## Appendix: One electrostatic mode between a GaAs/AlAs superlattice and silica

**Premises.** A semi-infinite stack of alternating layers 1 (GaAs, outermost) and 2 (AlAs), each of thickness $h$, faces a silica half-space s across a vacuum gap 3 of width $D$. The media are local, isotropic, nonmagnetic and free of mobile charge, and retardation is neglected. Let $\Delta_{ij}=(\varepsilon_i-\varepsilon_j)/(\varepsilon_i+\varepsilon_j)$. Lifshitz theory gives the free energy per area, relative to infinite separation,

$$W=\frac{k_BT}{2\pi}\sum_{n\ge0}{}^{'}\int_0^\infty k\,dk\,\ln\left(1-RR'e^{-2kD}\right),$$

where the prime halves the term $n=0$ and the permittivities are taken at $i\xi_n=2\pi i n k_BT/\hbar$. With $z$ pointing into a body from its surface, its reflection factor $R$ is defined by the gap potential $e^{-kz}-Re^{kz}$.

**General statement.** A layer 1 on a substrate 2 has

$$R=\frac{\Delta_{13}+\Delta_{21}e^{-2kh}}{1+\Delta_{13}\Delta_{21}e^{-2kh}}.$$

To second order in the $\Delta$'s, two such bodies have

$$W=-\frac{1}{12\pi}\left[\frac{A(13,13)}{D^2}+\frac{2A(13,21)}{(D+h)^2}+\frac{A(21,21)}{(D+2h)^2}\right],$$

with $A(ij,kl)=\frac32k_BT\sum_n'\Delta_{ij}\Delta_{kl}$.

**Minimal model.** Keep $n=0$ and one in-plane wavevector of magnitude $k$. Its free energy is

$$f=\tfrac12k_BT\ln\left(1-R\Delta_{s3}e^{-2kD}\right).$$

The quantity $Y=-\varepsilon\,\partial_z\phi/(k\phi)$ is continuous at interfaces, and $R=(Y-\varepsilon_3)/(Y+\varepsilon_3)$. Let $Y_1$ and $Y_2$ be its values at the tops of a GaAs and an AlAs layer. With $t=\tanh kh$, crossing each layer gives

$$Y_1=\varepsilon_1\frac{Y_2+\varepsilon_1t}{\varepsilon_1+Y_2t},\qquad Y_2=\varepsilon_2\frac{Y_1+\varepsilon_2t}{\varepsilon_2+Y_1t}.$$

Clearing denominators and subtracting yields $Y_1-Y_2=(\varepsilon_1-\varepsilon_2)t$. Substitution leaves $Y_1^2-(\varepsilon_1-\varepsilon_2)tY_1=\varepsilon_1\varepsilon_2$. The recursion keeps positive $Y$ positive, so

$$Y_1=\frac{(\varepsilon_1-\varepsilon_2)t}{2}+\sqrt{\varepsilon_1\varepsilon_2+\frac{(\varepsilon_1-\varepsilon_2)^2t^2}{4}}.$$

Thus $Y_1\to\sqrt{\varepsilon_1\varepsilon_2}$ for $kh\to0$ and $Y_1\to\varepsilon_1$ for $kh\to\infty$.

**Comparison.** To lowest order, the interfaces contribute separately with alternating signs:

$$R\approx\Delta_{13}+\Delta_{21}\sum_{m\ge1}(-1)^{m-1}e^{-2mkh}=\Delta_{13}+\frac{\Delta_{21}}{e^{2kh}+1}.$$

Integrating the $n=0$ term over $k$ for $D=h$ then gives

$$W_0\approx-\frac{k_BT\Delta_{s3}}{16\pi D^2}\left[\Delta_{13}+\Delta_{21}\left(1-\frac{\pi^2}{12}\right)\right].$$

The compiled static permittivities at 300 K are 12.87 for GaAs (Rakita 2019) and 10.06 for AlAs (Ioffe Institute); silica is modelled with an assumed value of 3.9. Take $T=$ 300 K, $h=D=$ 5 nm and $k=$ 0.1 nm⁻¹.

| Quantity | From closed-form $R$ | Lowest order |
|---|---|---|
| $R$ | 0.847 | 0.823 |
| $f$ (meV) | −2.63 | −2.32 |
| $W_0$ (J/m²) | −1.78 × 10⁻⁶ | −1.63 × 10⁻⁶ |

Repeating the general coating rule over 16 periods reproduces the closed-form $R$. Expanding that $R$ in $\Delta_{21}$ alone multiplies the layering term by $1-\Delta_{13}^2=$ 0.268. The lowest order omits this factor and overstates the shift $R-\Delta_{13}$ by a factor of 3.62.

The closed-form $R$ of the superlattice is compared with its lowest-order approximation as a function of $k$, for $h=$ 5 nm and the static permittivities above. Both rise towards the value $\Delta_{13}$ of GaAs alone as $k$ grows, but the lowest order stays below the closed form, with the widest gap at small $k$.

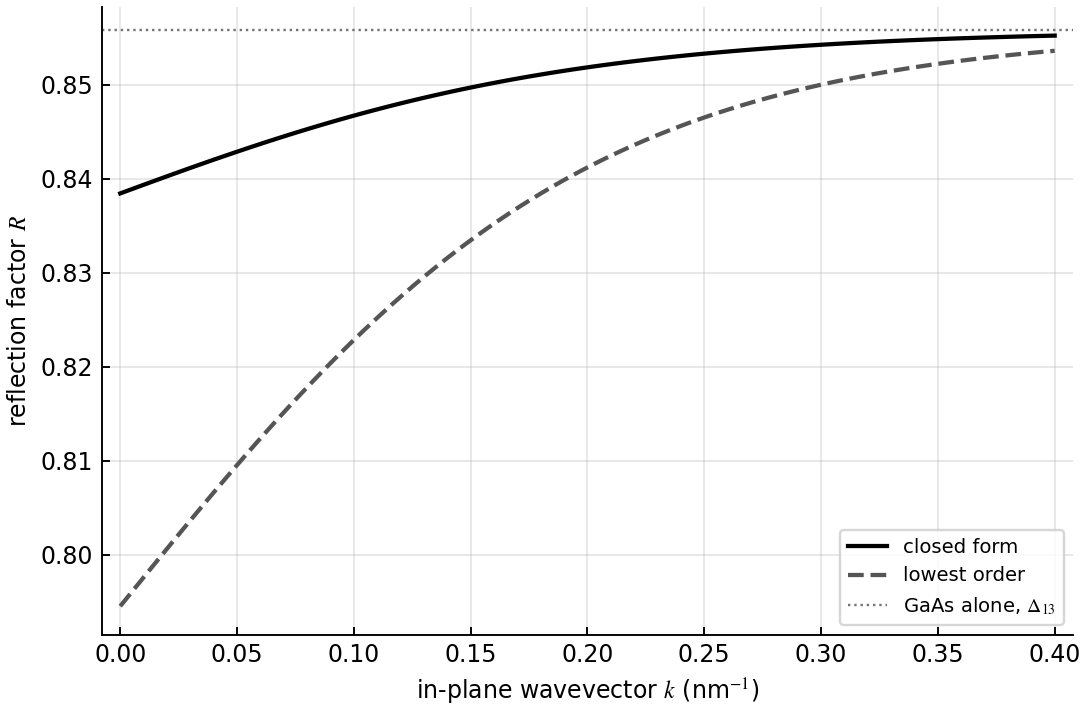

